# Deposited thickness at which a strained SiGe film visibly roughens

A coherent $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ film on silicon lowers its elastic energy by forming ripples, while surface energy resists them. Surface diffusion sets the pace, and deposition sets how much film accumulates meanwhile. The derivation below gives the thickness $h_r$ deposited while the fastest ripple grows from amplitude $A_0$ to a chosen visible amplitude $A_f>A_0$.

## 1. Premises and conventions

The axis $X$ runs across the ripples, $Y$ along their ridges and $Z$ out of the film, with $Z=0$ at the mean surface. Composition is the lower-case $x$. Tensile stress is positive.

1. **Elasticity.** Film and substrate are linear, isotropic and have the same Young modulus $E$ and Poisson ratio $\nu$. The substrate is much deeper than the ripple wavelength. The film is coherent, without dislocations, and its interface is flat.
2. **Misfit.** The in-plane elastic strain of the flat film is $\varepsilon=-fx$, where $f>0$ is the misfit per unit of composition.
3. **Surface energy.** The surface energy per area, $\gamma$, depends on neither orientation nor strain.
4. **Transport.** Atoms move along the surface by diffusion, with adatom diffusivity $D_s$ and uniform adatom density $n_s$. Each atom occupies the volume $\Omega$ in the solid.
5. **Deposition.** The net deposition rate $R$, in thickness per time, is uniform and constant.
6. **Small slopes.** Terms of second order in the surface slope are dropped.
7. **Start.** At $t=0$ a thin layer of the alloy already covers the interface, thicker than the starting amplitude. The thickness $h_r$ counts the material deposited after that. The substrate roughness is assigned to the film surface as its amplitude $A_0$ at $t=0$.

The surface deviates from its mean height by

$$\eta(X,t)=A(t)\cos kX ,$$

where $A$ is half the peak-to-valley height and $k=2\pi/\lambda$.

## 2. Stress at the rippled surface

In the flat film, Hooke's law with $\sigma_{ZZ}=0$ gives the equal biaxial stresses

$$\sigma_{XX}=\sigma_{YY}=\sigma_0=\frac{E\varepsilon}{1-\nu}.$$

The rippled surface must carry no traction. Its normal is $(-\eta',0,1)$ to first order, where the prime means $\partial/\partial X$. The first-order stress corrections, marked by a superscript 1, therefore satisfy at $Z=0$

$$\sigma^{1}_{XZ}=\sigma_0\,\eta'=-\sigma_0Ak\sin kX,\qquad \sigma^{1}_{ZZ}=0 .$$

Because the elastic constants match, the flat interface does not enter this correction problem. The corrections obey the equations of a uniform half-space, and they must decay for $Z\to-\infty$. Take the Airy stress function

$$\phi=B\,Z\,e^{kZ}\cos kX ,$$

which satisfies $\nabla^4\phi=0$ and decays into the solid. Its stresses are

$$\sigma^1_{XX}=\frac{\partial^2\phi}{\partial Z^2}=Bk(2+kZ)e^{kZ}\cos kX,$$

$$\sigma^1_{ZZ}=\frac{\partial^2\phi}{\partial X^2}=-Bk^2Ze^{kZ}\cos kX,$$

$$\sigma^1_{XZ}=-\frac{\partial^2\phi}{\partial X\,\partial Z}=Bk(1+kZ)e^{kZ}\sin kX .$$

At $Z=0$ the normal traction vanishes as required. Matching the shear traction gives $B=-\sigma_0A$. Hence, at the surface,

$$\sigma^1_{XX}=-2\sigma_0k\,\eta .$$

The correction opposes $\sigma_0$ at the crests, where $\eta>0$, and adds to it in the troughs. Crests are relaxed and troughs are more highly stressed, whatever the sign of the misfit.

## 3. Elastic energy density at the surface

The ripple is uniform along $Y$ and the substrate fixes the film's length in that direction. The strain correction along $Y$ is therefore zero, so $\sigma^1_{YY}=\nu\sigma^1_{XX}$ at the surface. The energy density there, to first order, follows from

$$w=\frac{1}{2E}\left(\sigma_{XX}^2+\sigma_{YY}^2-2\nu\sigma_{XX}\sigma_{YY}\right),$$

since the shear stress enters quadratically. Expanding about $\sigma_{XX}=\sigma_{YY}=\sigma_0$ gives

$$w^1=\frac{\sigma_0}{E}\left[(1+\nu)-\nu(1+\nu)\right]\sigma^1_{XX}
=\frac{(1-\nu^2)\sigma_0}{E}\,\sigma^1_{XX}.$$

With the surface stress from Section 2,

$$w^1=-2Wk\,\eta,\qquad
W=\frac{(1-\nu^2)\sigma_0^2}{E}=\frac{1+\nu}{1-\nu}\,E\varepsilon^2 .$$

The quantity $W$ has the dimension of energy per volume and collects all the elastic input.

## 4. Chemical potential and surface flux

Adding a small thickness $\delta h(X)$ changes the elastic energy by $\int w\,\delta h\,dX$ per unit length along $Y$. The accompanying readjustment of the displacements contributes nothing to first order, because the elastic energy is stationary at mechanical equilibrium and no external load does work.

The surface energy per unit length along $Y$ is $\int\gamma\sqrt{1+\eta'^2}\,dX$. To leading order its variation is $\int(-\gamma\eta'')\,\delta h\,dX$. One atom adds the volume $\Omega$, so its chemical potential is

$$\mu=\mu_{\text{flat}}+\Omega\left(-\gamma\eta''+w^1\right).$$

The number of atoms crossing unit length of surface per time is

$$J=-\frac{D_sn_s}{k_BT}\,\frac{\partial\mu}{\partial X}.$$

Conservation of atoms, with deposition included, requires

$$\frac{\partial h}{\partial t}=R-\Omega\,\frac{\partial J}{\partial X}.$$

The mean of this equation gives a mean deposited thickness $Rt$. The remainder governs the ripple:

$$\frac{\partial\eta}{\partial t}=M\,\frac{\partial^2}{\partial X^2}\left(-\gamma\eta''+w^1\right),\qquad
M=\frac{D_sn_s\Omega^2}{k_BT}.$$

## 5. The fastest ripple

For the cosine ripple, $-\gamma\eta''=\gamma k^2\eta$, and two further derivatives multiply by $-k^2$. Therefore

$$\frac{dA}{dt}=s(k)A,\qquad s(k)=M\left(2Wk^3-\gamma k^4\right).$$

The first term is the elastic drive and the second is smoothing by surface energy. Ripples with $k<2W/\gamma$ grow and shorter-wave ripples decay. The derivative

$$\frac{ds}{dk}=2Mk^2\left(3W-2\gamma k\right)$$

is positive below and negative above

$$k_m=\frac{3W}{2\gamma},\qquad \lambda_m=\frac{4\pi\gamma}{3W}.$$

This point is therefore the maximum over all $k>0$. Substitution gives

$$s_{\max}=Mk_m^3\left(2W-\gamma k_m\right)
=M\,\frac{27W^3}{8\gamma^3}\,\frac{W}{2}
=\frac{27MW^4}{16\gamma^3}.$$

## 6. From growth time to deposited thickness

With constant coefficients the amplitude at $k_m$ is $A(t)=A_0e^{s_{\max}t}$. It reaches $A_f$ after

$$t_r=\frac{\ln(A_f/A_0)}{s_{\max}} .$$

The thickness deposited in this time is $Rt_r$:

$$\boxed{\,h_r=\frac{R}{s_{\max}}\ln\frac{A_f}{A_0}
=\frac{16\,\gamma^3R}{27\,MW^4}\ln\frac{A_f}{A_0}\,}$$

If every other ripple component also starts at or below $A_0$, none reaches $A_f$ earlier, because $s(k)\le s_{\max}$.

## 7. What the process engineer can read from it

**Composition.** Inserting $\varepsilon^2=f^2x^2$ into $W$ gives

$$h_r=\frac{16\,\gamma^3R}{27\,M}\left[\frac{1-\nu}{(1+\nu)Ef^2}\right]^4\frac{1}{x^{8}}\,\ln\frac{A_f}{A_0}.$$

At fixed $M$, $\gamma$, $E$, $\nu$, $f$ and amplitudes, $h_r\propto Rx^{-8}$. The eighth power arises because the strain energy varies as $x^2$ and the growth rate as its fourth power. Doubling $x$ divides $h_r$ by 256.

**Deposition rate.** A faster deposition leaves less diffusion time per unit thickness. To keep a layer of deposited thickness $H$ below the amplitude $A_f$, the rate must satisfy

$$R>\frac{s_{\max}H}{\ln(A_f/A_0)}.$$

**Temperature.** Let $D_s\propto e^{-E_a/k_BT}$ and hold $R$, $n_s$ and the other parameters fixed. Then $h_r\propto T e^{E_a/k_BT}$ and

$$\frac{d\ln h_r}{dT}=-\frac{E_a-k_BT}{k_BT^2}.$$

For $E_a>k_BT$, cooling raises $h_r$. Fast, cold growth thus postpones roughening to a greater thickness. It does not remove the instability, since $s_{\max}$ remains positive for any nonzero strain and diffusivity.

**Starting surface.** The initial amplitude enters through a logarithm. Reducing $A_0$ by a factor $q$ adds the thickness $(R/s_{\max})\ln q$.

## 8. Numerical illustration: $\mathrm{Si}_{0.75}\mathrm{Ge}_{0.25}$ on two substrates

The two substrate roughness values, 0.1 nm and 0.5 nm, are read as the amplitude $A_0$ at $k_m$. The composition is $x=$ 0.25. All other inputs are assumed parameters of a model film:

| Assumed parameter | Value |
|---|---|
| Misfit per unit composition, $f$ | 0.04 |
| Young modulus, $E$ | 130 GPa |
| Poisson ratio, $\nu$ | 0.3 |
| Surface energy, $\gamma$ | 1 J/m² |
| Atomic volume, $\Omega$ | 0.02 nm³ |
| Temperature, $T$ | 900 K |
| Adatom diffusivity, $D_s$ | 10⁻⁸ cm²/s |
| Adatom density, $n_s$ | 10¹³ cm⁻² |
| Deposition rate, $R$ | 0.2 nm/s |
| Visible amplitude, $A_f$ | 2 nm |

**Step 1: elastic drive.** The strain magnitude is $fx=$ 0.0100, which gives $W=$ 24.1 MJ/m³.

**Step 2: fastest ripple.** The wavelength is $\lambda_m=4\pi\gamma/(3W)=$ 174 nm.

**Step 3: growth rate.** The mobility factor $M=D_sn_s\Omega^2/(k_BT)$ is 3.22 × 10⁻³³ m⁶/(J s). It gives $s_{\max}=$ 0.00185 s⁻¹. The thickness deposited while the amplitude grows by a factor $e$ is $R/s_{\max}=$ 108 nm.

**Step 4: roughening thickness.**

| Starting amplitude $A_0$ | $\ln(A_f/A_0)$ | Time $t_r$ | Thickness $h_r$ |
|---|---|---|---|
| 0.1 nm | 3.00 | 1620 s | 325 nm |
| 0.5 nm | 1.39 | 751 s | 150 nm |

The largest slope at the end of the calculation is $k_mA_f=$ 0.0724, below the bound of 0.1 assumed here for the small-slope premise.

In this model the smoother substrate allows 2.2 times the deposited thickness before the ripple reaches the visible amplitude. Both thicknesses scale in proportion to the assumed $R$ and inversely with the assumed product $D_sn_s$.

The smoother substrate, with $A_0=$ 0.1 nm, keeps the same proportional advantage in $h_r$ over the rougher one, with $A_0=$ 0.5 nm, at every composition plotted. Both thicknesses fall steeply as $x$ increases, with all the assumed parameters held at their values in the table above. The vertical line marks the composition of the worked example.

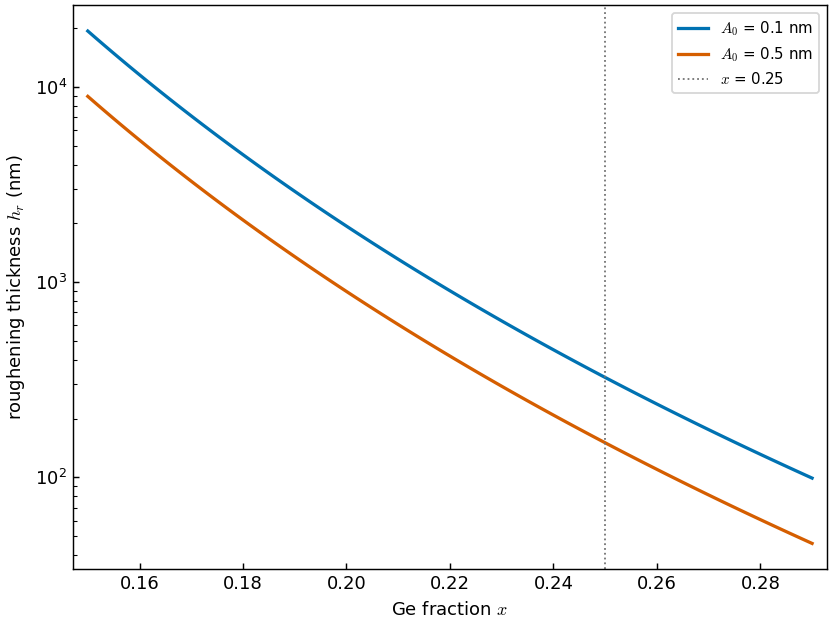

